Dear colleague,

The perturbation series for the ground level of a guest rattling in a quartic cage diverges, and if you stop it at its smallest term, the error left over is fixed by the action of a tunnelling path. I derive both statements below and then put in numbers for a model of Ba in a Ge clathrate cage.

**Premises**

Let a guest of mass $M$ move along one coordinate $q$ in a rigid cage with potential $\tfrac12M\omega^2q^2+bq^4$, where $b>0$. Measure length in units of $\ell=\sqrt{\hbar/M\omega}$, energy in $\hbar\omega$ and time in $1/\omega$. With $x=q/\ell$ and $p=-i\,d/dx$,

$$H=\frac{p^2}{2}+\frac{x^2}{2}+gx^4,\qquad g=\frac{b\ell^4}{\hbar\omega}=\frac{b\hbar}{M^2\omega^3}.\tag{1}$$

I write $E(g)$ for the ground level and $\sum_kE_kg^k$ for its perturbation series, with $E_0=1/2$. The sign $\simeq$ means that the ratio of the two sides tends to one in the stated limit. I ask you to grant two further premises.

(A) The analyticity theorems of Simon and of Loeffel and Martin for the Hamiltonian (1). The function $E(g)$ continues analytically to the $g$ plane cut along the negative real axis, and $\operatorname{Im}E>0$ for $\operatorname{Im}g>0$. In this cut plane it grows as $|g|^{1/3}$ at infinity and has the perturbation series as its asymptotic expansion at the origin.

(B) At small negative coupling, the continued level follows from the continued imaginary-time path integral by steepest descent. Fluctuations are kept to Gaussian order, and widely separated excursions of the path are treated as independent.

**The coefficients as moments of the discontinuity**

By (A), the function $f(g)=[E(g)-\tfrac12]/g$ is bounded at the origin and falls as $|g|^{-2/3}$ at infinity. Apply Cauchy's formula on a contour that wraps the cut. The small circle around the origin and the large circle both contribute zero in the limit. Since $E$ is real for $g>0$, Schwarz reflection makes the jump across the cut equal to $2i\operatorname{Im}f$, so

$$f(g)=\frac1\pi\int_{-\infty}^0\frac{\operatorname{Im}f(g'+i0)}{g'-g}\,dg'.$$

Put $g'=-\lambda$ and define $\rho(\lambda)=\operatorname{Im}E(-\lambda+i0)$, which is non-negative by (A). Then $\operatorname{Im}f=-\rho/\lambda$, and the dispersion relation reads

$$E(g)=\frac12+\frac1\pi\int_0^\infty\frac{\rho(\lambda)}{\lambda}\,\frac{g}{\lambda+g}\,d\lambda.\tag{2}$$

Into this insert the finite geometric sum

$$\frac{g}{\lambda+g}=\sum_{k=1}^{N-1}(-1)^{k+1}\Big(\frac g\lambda\Big)^k+(-1)^{N+1}\Big(\frac g\lambda\Big)^N\frac{\lambda}{\lambda+g}.$$

Every resulting integral converges at large $\lambda$, because $\rho$ grows no faster than $\lambda^{1/3}$. It converges at small $\lambda$ too: the asymptotic series has real coefficients, so $\rho$ vanishes faster than any power. An asymptotic expansion is unique, and we can therefore identify

$$E_k=\frac{(-1)^{k+1}}{\pi}\int_0^\infty\frac{\rho(\lambda)}{\lambda^{k+1}}\,d\lambda,\qquad k\ge1.\tag{3}$$

The remainder when you stop just before order $N$ is

$$R_N\equiv E(g)-\sum_{k=0}^{N-1}E_kg^k=\frac{(-1)^{N+1}g^N}{\pi}\int_0^\infty\frac{\rho(\lambda)}{\lambda^{N+1}}\,\frac{\lambda}{\lambda+g}\,d\lambda.\tag{4}$$

For $g>0$ the last factor lies between zero and one, and comparison with (3) gives

$$0<\frac{R_N}{E_Ng^N}<1.\tag{5}$$

The error thus has the sign of the first omitted term and is smaller in magnitude. Because the terms alternate, successive partial sums bracket the level.

**The bounce**

To find $\rho$ at small $\lambda$, write the trace of the density operator as an integral over paths of period $\beta$ in imaginary time $\tau$:

$$Z=\operatorname{Tr}e^{-\beta H}=\oint\mathcal Dx\,e^{-S[x]},\qquad S=\int_{-\beta/2}^{\beta/2}\Big(\frac{\dot x^2}{2}+\frac{x^2}{2}+gx^4\Big)d\tau.$$

The ground level is $E=-\lim_{\beta\to\infty}\beta^{-1}\ln Z$. At $g=-\lambda$ the stationary paths obey $\ddot x=x-4\lambda x^3$. The path $x=0$ gives a contribution $Z_0$ whose expansion is real at every order, so the imaginary part must come from other stationary paths.

For $\beta\to\infty$, a path of finite action has $x$ and $\dot x$ tending to zero at both ends. Its first integral is then $\dot x^2=x^2-2\lambda x^4$, and separation of variables gives

$$x_c(\tau)=\pm\frac{\operatorname{sech}(\tau-\tau_0)}{\sqrt{2\lambda}}.\tag{6}$$

These are the two bounces. Each leaves the origin, crosses the barrier to the turning point at time $\tau_0$, and returns.

The integrals of $\operatorname{sech}^2$, $\operatorname{sech}^4$ and $\operatorname{sech}^2\tanh^2$ over the line are $2$, $4/3$ and $2/3$. Hence

$$\int\dot x_c^2\,d\tau=\frac1{3\lambda},\qquad\int x_c^2\,d\tau=\frac1\lambda,\qquad\lambda\int x_c^4\,d\tau=\frac1{3\lambda},\tag{7}$$

and the action is

$$S_c=\frac1{6\lambda}+\frac1{2\lambda}-\frac1{3\lambda}=\frac1{3\lambda}.\tag{8}$$

**Fluctuations about the bounce**

Set $\tau_0=0$ and $x=x_c+\eta$. To second order the action is $S_c+\tfrac12\int\eta K\eta\,d\tau$, with

$$K=-\partial_\tau^2+1-12\lambda x_c^2=-\partial_\tau^2+1-6\operatorname{sech}^2\tau.$$

The corresponding operator about $x=0$ is $K_0=-\partial_\tau^2+1$. Expand $\eta$ in normalised eigenfunctions, with measure $d\xi_n/\sqrt{2\pi}$ for each amplitude $\xi_n$. A mode of positive eigenvalue then contributes the inverse square root of that eigenvalue, and the overall normalisation cancels on division by $Z_0$.

Since $K-K_0$ decays exponentially, the Gelfand–Yaglom theorem applies in the following form. Let $\kappa=\sqrt{1+z}$, and let $\psi$ solve $(K+z)\psi=0$ with $e^{-\kappa\tau}\psi\to1$ as $\tau\to-\infty$. Then $D(z)=\det(K+z)/\det(K_0+z)$ is the limit of $e^{-\kappa\tau}\psi$ as $\tau\to+\infty$. Substitution shows that the solution is

$$\psi=e^{\kappa\tau}\,\frac{3\tanh^2\tau-3\kappa\tanh\tau+\kappa^2-1}{(\kappa+1)(\kappa+2)},$$

and setting $\tanh\tau=1$ gives

$$D(z)=\frac{(\kappa-1)(\kappa-2)}{(\kappa+1)(\kappa+2)}.$$

The zeros of $D$ locate the discrete eigenvalues $-z$ of $K$. The zero at $\kappa=2$ is an eigenvalue $-3$, with eigenfunction $\operatorname{sech}^2\tau$. The zero at $\kappa=1$ is an eigenvalue $0$, with eigenfunction proportional to $\dot x_c$. The rest of the spectrum is a continuum starting at $1$. Dividing out the zero eigenvalue, marked by a prime, and using $\kappa-1\simeq z/2$, we obtain

$$\frac{\det'K}{\det K_0}=\lim_{z\to0}\frac{D(z)}{z}=\frac12\cdot\frac{-1}{2\cdot3}=-\frac1{12}.\tag{9}$$

The zero mode is a translation of the bounce. A shift $d\tau_0$ changes the path by $-\dot x_c\,d\tau_0$, whose norm is $\sqrt{S_c}\,|d\tau_0|$ by (7) and (8). The integral over its amplitude is therefore an integral over the position of the bounce:

$$\int\frac{d\xi_0}{\sqrt{2\pi}}=\beta\sqrt{\frac{S_c}{2\pi}}.\tag{10}$$

**The negative mode and the imaginary part**

The negative eigenvalue makes the Gaussian integral over real paths diverge, and the continuation in $g$ decides which contour replaces it. Take the paths $a\,x_c(\tau)$, with the upper sign in (6). They pass through the origin at $a=0$ and through the two bounces at $a=\pm1$. With $g=\lambda e^{i\theta}$, the integrals (7) give

$$S[a\,x_c]=\frac{2a^2+e^{i\theta}a^4}{3\lambda}.$$

As $\theta$ rises from $0$ to $\pi$, which takes us to the upper lip of the cut, the integral over $a$ stays convergent if we rotate its contour by the angle $-\theta/4$. At $\theta=\pi$ the action is $(2a^2-a^4)/3\lambda$, with a minimum at $a=0$ and maxima at $a=\pm1$ along the real axis.

Now deform the rotated contour onto lines of steepest descent. It comes down from the upper half plane to $a=-1$, runs along the real axis to $a=1$, and leaves downward into the lower half plane. The real segment contributes a real number. Each of the other two pieces covers half of a Gaussian peak, with $da=-i\,|da|$ at the saddle, and so carries the factor $-i/2$.

Because $K$ has a single negative eigenvalue, the directions with $\int\eta Kx_c\,d\tau=0$ have non-negative curvature and add no further phase. The modulus of the full Gaussian integral over the nonzero modes is $\sqrt{12}$, from (9). Including (10) and both bounces, their contribution $Z_1$ is

$$\frac{Z_1}{Z_0}=2\cdot\Big(-\frac i2\Big)\cdot\beta\sqrt{\frac{S_c}{2\pi}}\cdot\sqrt{12}\;e^{-S_c}.$$

By (B), $n$ separated bounces contribute $(Z_1/Z_0)^n/n!$, where the factorial removes the orderings of their centres. The sum over $n$ gives $\ln Z=\ln Z_0+Z_1/Z_0$, so that $\operatorname{Im}E=-\beta^{-1}\operatorname{Im}(Z_1/Z_0)$. With (8),

$$\boxed{\rho(\lambda)\simeq\sqrt{\frac{2}{\pi\lambda}}\;e^{-1/(3\lambda)}},\qquad\lambda\to0.\tag{11}$$

The sign is positive, as (A) requires. On the lower lip of the cut the imaginary part is $-\rho$.

**Large orders**

With (11), the integrand of (3) is proportional to $\lambda^{-k-3/2}e^{-1/(3\lambda)}$. It peaks at $\lambda=1/(3k+9/2)$, which tends to zero as $k$ grows. The substitution $t=1/(3\lambda)$ gives

$$\int_0^\infty\lambda^{-k-3/2}e^{-1/(3\lambda)}\,d\lambda=3^{k+1/2}\int_0^\infty t^{k-1/2}e^{-t}\,dt=3^{k+1/2}\,\Gamma\big(k+\tfrac12\big).$$

The part of (3) beyond any fixed $\lambda_0$ is bounded by a constant times $\lambda_0^{-k}$, and the Gamma function outgrows this bound. The small-$\lambda$ form of $\rho$ therefore determines the leading behaviour. Multiplying by $\pi^{-1}\sqrt{2/\pi}$ and restoring the sign, we reach the Bender–Wu formula

$$\boxed{E_k\simeq(-1)^{k+1}\,\frac{\sqrt6}{\pi^{3/2}}\;3^k\,\Gamma\big(k+\tfrac12\big)},\qquad k\to\infty.\tag{12}$$

**Where to stop the series**

Let $T_k=|E_k|g^k$ with $g>0$. By (12),

$$\frac{T_{k+1}}{T_k}\simeq3g\big(k+\tfrac12\big).$$

This ratio grows without bound, so the radius of convergence is zero. The right side passes through one at $k=1/(3g)-1/2$. The terms given by (12) are consequently smallest at the integer $N$ nearest to $1/(3g)$.

Stirling's formula, $\Gamma(N+\tfrac12)\simeq\sqrt{2\pi}\,N^Ne^{-N}$, turns that term into $(2\sqrt3/\pi)(3gN)^Ne^{-N}$. The exponent $N\ln(3gN)-N$ is stationary at $N=1/(3g)$, where it equals $-1/(3g)$, so rounding $N$ changes it by an amount of order $g$. Thus

$$T_N\simeq\frac{2\sqrt3}{\pi}\,e^{-1/(3g)},\qquad g\to0.\tag{13}$$

For the error itself, divide (4) by $E_Ng^N$, use (11) and substitute $t=1/(3\lambda)$ again:

$$\frac{R_N}{E_Ng^N}\simeq\frac{1}{\Gamma(N+\frac12)}\int_0^\infty\frac{t^{N-1/2}e^{-t}}{1+3gt}\,dt.$$

This is the average of $1/(1+3gt)$ over a gamma distribution whose mean and variance both equal $N+\tfrac12$. As $g\to0$ with $N$ nearest to $1/(3g)$, the mean of $3gt$ tends to one and its variance to zero. The average tends to $1/2$, and

$$\boxed{|R_N|\simeq\frac{\sqrt3}{\pi}\,e^{-1/(3g)}},\qquad g\to0.\tag{14}$$

Your cage, with $b>0$, confines the guest and has a real ground level. The exponent of its truncation error is nevertheless the action (8) for tunnelling out of the cage with $b$ reversed. The bracket (5) holds for the ground level of (1) at every $g>0$ under premise (A), while (11) to (14) hold in their stated limits under (A) and (B).

**A Ba guest in a model Ge cage**

Take $M=$ 137.33 amu for Ba. For the cage I assume a harmonic quantum $\hbar\omega=$ 3 meV and a quartic coefficient $b=$ 0.8 eV/Å⁴, so the results below belong to this model. Equation (1) gives $\ell=$ 0.101 Å and $g=$ 0.0275. Then $1/(3g)=$ 12.14, which places the smallest term at $N=12$.

To obtain the coefficients independently of the bounce, write the wave function as $e^{-x^2/2}\sum_kg^kP_k(x)$, with $P_0=1$ and $P_k=\sum_{m=1}^{2k}c_{k,m}x^{2m}$. Equating powers of $g$ and $x$ in the Schrödinger equation gives

$$2m\,c_{k,m}=(m+1)(2m+1)\,c_{k,m+1}-c_{k-1,m-2}+\sum_{j=1}^{k-1}E_j\,c_{k-j,m},\qquad E_k=-c_{k,1}.$$

Here $c_{0,0}=1$, other coefficients outside the stated range vanish, and each order is solved downward from $m=2k$. The first two results are $E_1=3/4$ and $E_2=-21/8$.

For the level itself I diagonalise (1) in the lowest 30 even oscillator states, which gives $E=$ 0.51894268 in units of $\hbar\omega$. The table lists the terms and remainders in the same units, together with the ratio $r_N$ of the recursively computed $E_N$ to the right side of (12).

| $N$ | $E_N$ | $r_N$ | $E_Ng^N$ | $R_N$ |
|---|---|---|---|---|
| 1 | 0.750 | 0.641 | 0.0206 | 0.0189 |
| 2 | −2.625 | 0.499 | −0.00198 | −0.00165 |
| 4 | −241 | 0.582 | −1.37 × 10⁻⁴ | −9.90 × 10⁻⁵ |
| 8 | −3.14 × 10⁷ | 0.776 | −1.01 × 10⁻⁵ | −5.98 × 10⁻⁶ |
| 12 | −2.77 × 10¹³ | 0.867 | −5.08 × 10⁻⁶ | −2.53 × 10⁻⁶ |
| 16 | −8.91 × 10¹⁹ | 0.907 | −9.27 × 10⁻⁶ | −3.99 × 10⁻⁶ |
| 20 | −7.69 × 10²⁶ | 0.928 | −4.55 × 10⁻⁵ | −1.72 × 10⁻⁵ |

Every row obeys (5). Extrapolating $r_N$ linearly in $1/N$ from orders 19 and 20 to infinite order gives $20r_{20}-19r_{19}=$ 1.01, within 3 percent of the limit one required by (12).

The twelfth term is smaller in magnitude than both its neighbours. The Cauchy–Schwarz inequality applied to (3) gives $T_k^2\le T_{k-1}T_{k+1}$, so this local minimum is the smallest term of the whole series. The remainder there is 0.499 times that term, against the limiting value $1/2$.

A shallow minimum near $N=1/(3g)$ appears in both the terms $T_N$ and the remainders $|R_N|$, plotted here against $N$ at $g=$ 0.0275. The terms approach the curve given by (12) from below, and each remainder lies under its term. The error falls to about the bounce value (14), 2.94 × 10⁻⁶ in units of $\hbar\omega$, and then grows as you add further orders.

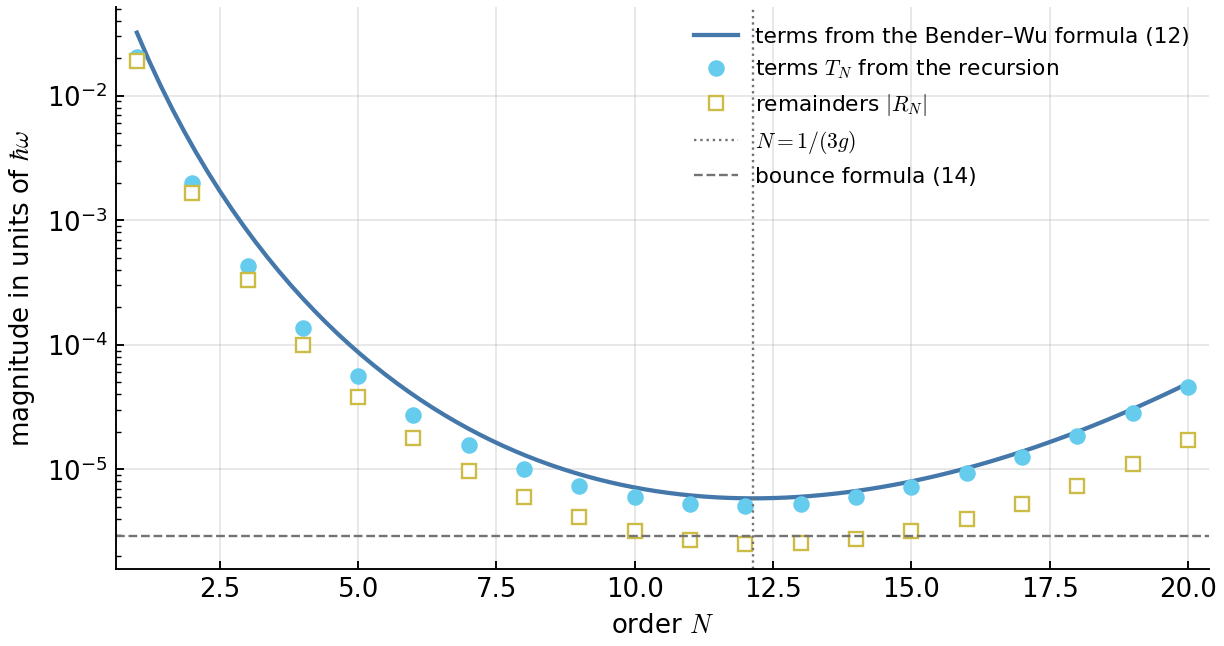

In laboratory units, the sums through orders 12 and 11 bracket the ground level between 1.556820 meV and 1.556836 meV, and the diagonalisation puts it at 1.556828 meV. Stopping just before the smallest term leaves an error of 7.60 × 10⁻⁶ meV, while the bounce formula (14) gives 8.82 × 10⁻⁶ meV. Their quotient, 0.863, agrees within 2 percent with $r_{12}$, the factor by which the twelfth coefficient falls short of (12). If you carry the sum on through order 19, the error rises to 5.16 × 10⁻⁵ meV.